SECULAR EQUATIONS AND THE HYLLERAAS–UNDHEIM–MACDONALD INTERLACING THEOREM

1. Statement

Conventions. Ĥ is a self-adjoint Hamiltonian. The trial functions Φ₁, …, Φ_M are linearly independent, lie in the domain of Ĥ and span the space V_M. Inner products are antilinear in the first factor. A trial vector is Ψ = Σ_i c_i Φ_i, and the matrices are

H_ij = ⟨Φ_i|Ĥ Φ_j⟩,  S_ij = ⟨Φ_i|Φ_j⟩.

The Rayleigh quotient is R[Ψ] = ⟨Ψ|ĤΨ⟩/⟨Ψ|Ψ⟩ = c†Hc / c†Sc for c ≠ 0. Roots are numbered upwards and repeated according to multiplicity.

(a) Secular equations. R is stationary at c within V_M, with value E, if and only if

Hc = ESc.

A nonzero c requires det(H − ES) = 0, and this equation has M real roots E₁(M) ≤ … ≤ E_M(M).

(b) Interlacing. If one further linearly independent function is added and the first M functions are kept, then for k = 1, …, M

E_k(M+1) ≤ E_k(M) ≤ E_{k+1}(M+1).

(c) Upper bounds. Let all trial functions lie in one symmetry sector, a subspace defined by fixed eigenvalues of operators that commute with Ĥ. Let φ₁, …, φ_k be orthonormal eigenfunctions of Ĥ in that sector with eigenvalues λ₁ ≤ … ≤ λ_k, and let

R[f] ≥ λ_k for every nonzero f of the sector, in the domain of Ĥ, that is orthogonal to φ₁, …, φ_{k−1}.  (P)

Then λ_k ≤ E_k(M) for every M ≥ k. In a sector of finite dimension, (P) holds if λ₁, …, λ_k are its k lowest eigenvalues, counted with multiplicity. To see this, complete φ₁, …, φ_k to an orthonormal basis of eigenfunctions and expand f in it: only eigenvalues of at least λ_k enter the weighted mean R[f].

The index k in (c) counts all eigenvalues of the sector that contains the trial functions. Section 2 shows what happens when a smaller sector is counted instead.

2. The four-site Hubbard ring

The model is

Ĥ = −t Σ_{jσ} (a†_{jσ} a_{j+1,σ} + h.c.) + U Σ_j n_{j↑} n_{j↓},

with sites j = 0, 1, 2, 3 taken modulo 4, t > 0 and U > 0. It holds one spin-up and one spin-down electron. The Bloch orbitals are a†_{κσ} = ½ Σ_j exp(iκj) a†_{jσ} with κ = 0, π/2, −π/2, π, and their hopping energies are −2t cos κ.

In the sector of zero total crystal momentum the determinants are

D_κ = a†_{κ↑} a†_{−κ↓}|vac⟩.

Their hopping energies are −4t, 0, 0, 4t in the order of κ given above. In each D_κ, the amplitude for both electrons to be on site j is ½exp(iκj) · ½exp(−iκj) = ¼. Every matrix element of the repulsion, diagonal or not, is therefore U · 4 · (1/16) = U/4.

Energies are now measured in units of t, and u = U/(4t). With d = (−4, 0, 0, 4) the Hamiltonian matrix is

H_ij = d_i δ_ij + u,  S_ij = δ_ij.

The determinants are added in this order. For the first M of them, the secular equations read

(E − d_i) c_i = u Σ_j c_j.

If Σ_j c_j = 0, then c_i can differ from zero only where d_i = E. A vanishing sum then needs two equal values d_i, so this case gives E = 0 with c₂ = −c₃, and it occurs for M ≥ 3. If Σ_j c_j ≠ 0, no E − d_i can vanish. Dividing by it and summing over i gives

1 = u Σ_i 1/(E − d_i).

Clearing denominators gives

M = 1: E = u − 4
M = 2: E² + (4 − 2u)E − 4u = 0
M = 3: E² + (4 − 3u)E − 8u = 0, and the root E = 0
M = 4: E³ − 4uE² − 16E + 32u = 0, and the root E = 0.

For an assumed ratio U/t = 5, so that u = 1.25, the roots in units of t are

M = 1: -2.750
M = 2: -3.108; 1.608
M = 3: -3.290; 0; 3.040
M = 4: -3.348; 0; 1.834; 6.514

Each line interlaces with the next. The root 0 stays in place from M = 3 to M = 4, which shows that the inequalities in (b) cannot be made strict in general. The four determinants span the sector, so the last line contains its exact eigenvalues within the model.

Counting by symmetry. The spin-raising operator Σ_κ a†_{κ↑} a_{κ↓} turns D_κ into a†_{κ↑} a†_{−κ↑}|vac⟩. This changes sign when κ is replaced by −κ, and it vanishes for κ = 0 and κ = π. Hence D₀, D_π and D_{π/2} + D_{−π/2} are singlets, whereas D_{π/2} − D_{−π/2} is a triplet component. The latter carries the root 0.

At M = 2 the determinant D_{π/2} stands without its partner, so the trial space is not a pure singlet space. Its second root, 1.608, is an upper bound to the second eigenvalue of the whole sector, which is 0. It lies below the second singlet eigenvalue, 1.834, and is no upper bound to that level. If D₀ is instead combined with D_{π/2} + D_{−π/2}, both trial functions are singlets. The roots are then the two nonzero roots of the line M = 3, and the second, 3.040, does lie above the second singlet eigenvalue.

U/t is varied in the plot, while the two trial spaces are held fixed and energies stay in units of t. For U > 0 the second root from D₀ and D_{π/2} lies above the second eigenvalue of the whole sector, but it lies below the second singlet eigenvalue until the two curves cross at U/t = 6.0. The second root from the two singlets lies above the second singlet eigenvalue at every U > 0 shown.

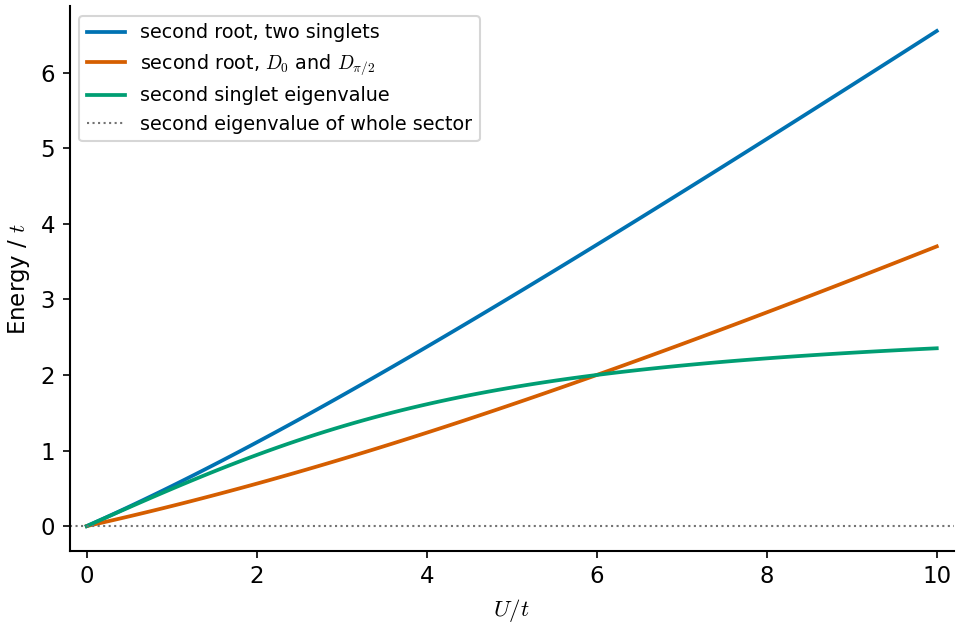

A basis with overlap. Replace the pair D₀, D_{π/2} by D₀, D₀ + D_{π/2}. Then

H = [[u − 4, 2u − 4], [2u − 4, 4u − 4]],  S = [[1, 1], [1, 2]],

and det(H − ES) = E² + (4 − 2u)E − 4u. The roots are those of the orthonormal pair, because the space is the same.

3. First derivation: variation and dimension counting

Step 1, the secular equations. Let E = R[Ψ] at the vector c, and vary c by δc. Differentiating E · c†Sc = c†Hc gives, to first order,

δE · c†Sc = δc†(H − ES)c + c†(H − ES)δc.

Since H and S are Hermitian and E is real, the two terms on the right are complex conjugates, so

δE = 2 Re[δc†(H − ES)c] / c†Sc.

If δE vanishes for every δc, it vanishes for δc = ε(H − ES)c with real ε. The squared length of (H − ES)c is then zero, and Hc = ESc. Conversely, Hc = ESc makes δE zero for every δc.

Step 2, the roots. Linear independence gives c†Sc = ⟨Ψ|Ψ⟩ > 0 for c ≠ 0, so S is positive definite and S^(−1/2) exists. With y = S^(1/2)c the secular equations become

S^(−1/2) H S^(−1/2) y = E y.

The matrix on the left is Hermitian. By the spectral theorem it has M real eigenvalues and orthonormal eigenvectors. The corresponding functions Ψ₁, …, Ψ_M in V_M obey

⟨Ψ_k|Ψ_l⟩ = δ_kl,  ⟨Ψ_k|ĤΨ_l⟩ = E_k(M) δ_kl.

For f = Σ_k a_k Ψ_k it follows that

R[f] = Σ_k |a_k|² E_k(M) / Σ_k |a_k|².

The quotient is thus a weighted mean of the roots whose functions occur in f.

Step 3, the left inequality. Let X₁, …, X_{M+1} be the corresponding functions of the enlarged space V_{M+1}. Consider two of its subspaces:

A = span(Ψ₁, …, Ψ_k), of dimension k;
B = span(X_k, …, X_{M+1}), of dimension M + 2 − k.

The dimensions add up to M + 2, which exceeds the dimension M + 1 of V_{M+1}. The subspaces therefore share a nonzero f. As a member of A it has R[f] ≤ E_k(M), and as a member of B it has R[f] ≥ E_k(M+1). Hence E_k(M+1) ≤ E_k(M).

Step 4, the right inequality. Now take

A′ = span(Ψ_k, …, Ψ_M), of dimension M − k + 1;
B′ = span(X₁, …, X_{k+1}), of dimension k + 1.

The dimensions again add up to M + 2, so a nonzero f lies in both subspaces. Membership of A′ gives R[f] ≥ E_k(M), and membership of B′ gives R[f] ≤ E_{k+1}(M+1). Hence E_k(M) ≤ E_{k+1}(M+1), which completes (b).

Step 5, the upper bound. The k − 1 linear conditions ⟨φ_j|f⟩ = 0, j = 1, …, k − 1, leave at least one nonzero f in the k-dimensional space span(Ψ₁, …, Ψ_k). For this f, premise (P) gives λ_k ≤ R[f], and the weighted mean gives R[f] ≤ E_k(M). Hence λ_k ≤ E_k(M), which is (c).

4. Second derivation: projection and the bordered determinant

Step 1, the secular equations by projection. Require the residual (Ĥ − E)Ψ to be orthogonal to every trial function:

⟨Φ_i|(Ĥ − E)Ψ⟩ = 0,  i = 1, …, M.

Inserting Ψ = Σ_j c_j Φ_j gives Hc = ESc. In an orthonormal basis of V_M this is the eigenvalue problem of a Hermitian matrix. It has M real roots E_k = E_k(M) and orthonormal solutions Ψ_k.

These solutions are stationary points. If Hc = ESc, then for any vector g with c + g ≠ 0 the terms containing (H − ES)c or its adjoint drop out, and

R[c + g] − E = g†(H − ES)g / (c + g)†S(c + g).

The change is quadratic in g, so its first-order part is zero.

There are no other stationary points. Write f = Σ_k a_k Ψ_k with R[f] = E, and multiply one coefficient a_q by 1 + s with s real. Differentiating the weighted mean Σ_k |a_k|² E_k / Σ_k |a_k|² at s = 0 gives

dR/ds = 2|a_q|²(E_q − E) / Σ_k |a_k|².

Stationarity requires this to vanish for every q, so f contains only functions with E_q = E. Such an f solves the secular equations, and (a) is proved.

Step 2, the bordered matrix. Subtract from the added function its projection on V_M. Linear independence leaves a nonzero remainder, which is normalised and called χ. A change of basis with an invertible matrix T multiplies det(H − ES) by |det T|² and leaves the roots unchanged. The basis Ψ₁, …, Ψ_M, χ may therefore be used. With

b_k = ⟨Ψ_k|Ĥχ⟩,  α = ⟨χ|Ĥχ⟩,

the matrix has E₁, …, E_M, α on its diagonal and the b_k and their conjugates in its last column and row. All other elements vanish. Expanding along the last row and column gives its characteristic polynomial

P(E) = (E − α) Π_j (E − E_j) − Σ_k |b_k|² Π_{j≠k} (E − E_j).

Step 3, counting sign changes. Assume first that the E_k are distinct and that no b_k vanishes. At E = E_k one term survives:

P(E_k) = −|b_k|² Π_{j≠k} (E_k − E_j).

The product contains M − k negative factors, so P(E_k) has the sign (−1)^(M−k+1). This sign alternates from each E_k to the next, which places a zero of P between neighbouring old roots.

At the upper end P(E_M) < 0, while P tends to +∞ as E → +∞, so a zero lies above E_M. At the lower end P(E₁) has the sign (−1)^M, while P has the sign (−1)^(M+1) as E → −∞, so a zero lies below E₁.

These are M + 1 separate intervals with at least one zero each. Since P has degree M + 1, each interval contains exactly one, and

E₁(M+1) < E₁(M) < E₂(M+1) < … < E_M(M) < E_{M+1}(M+1).

Step 4, equal roots and vanishing couplings. In the general case, replace E_k by E_k + kε and b_k by b_k + ε in the bordered matrix, keeping it Hermitian. For all sufficiently small ε > 0 the shifted old roots are distinct and the couplings are nonzero, so Step 3 applies. The zeros of a monic polynomial depend continuously on its coefficients. As ε → 0 the strict inequalities pass into the weak inequalities of (b).

Step 5, the upper bound. Add φ₁, …, φ_k to V_M one at a time, leaving out any that already lies in the space reached. By (b), no step raises the k-th root. Let W be the final space. It has an orthonormal basis made of φ₁, …, φ_k and functions g orthogonal to them. Since

⟨g|Ĥφ_j⟩ = λ_j ⟨g|φ_j⟩ = 0,

the matrix of Ĥ in W is block diagonal. One block has the roots λ₁, …, λ_k. Each root of the other block is the Rayleigh quotient of a function orthogonal to φ₁, …, φ_k, and by (P) it is at least λ_k. The k-th root in W is therefore λ_k, and λ_k ≤ E_k(M).

5. What each route assumes

Both routes assume a self-adjoint Ĥ that is the same at every M, linearly independent trial functions in its domain, and nested spaces: V_M is contained in V_{M+1}. Orthogonality of the trial functions is not assumed. For the upper bound, both assume that the trial functions lie in the sector whose eigenvalues are counted, and that (P) holds there.

The first route further uses the spectral theorem for Hermitian matrices and the fact that two subspaces intersect when their dimensions add up to more than that of the surrounding space. It treats equal roots and vanishing couplings without a separate case, and it uses no continuity of the roots. Its upper bound follows directly from (P), without the interlacing inequalities.

The second route also uses the spectral theorem, to diagonalise the problem in V_M. Its interlacing proof then rests on the intermediate value theorem, the degree of P and the continuity of polynomial zeros. It adds one function per step, and its upper bound is obtained from the interlacing inequalities by adding exact eigenfunctions to the trial space.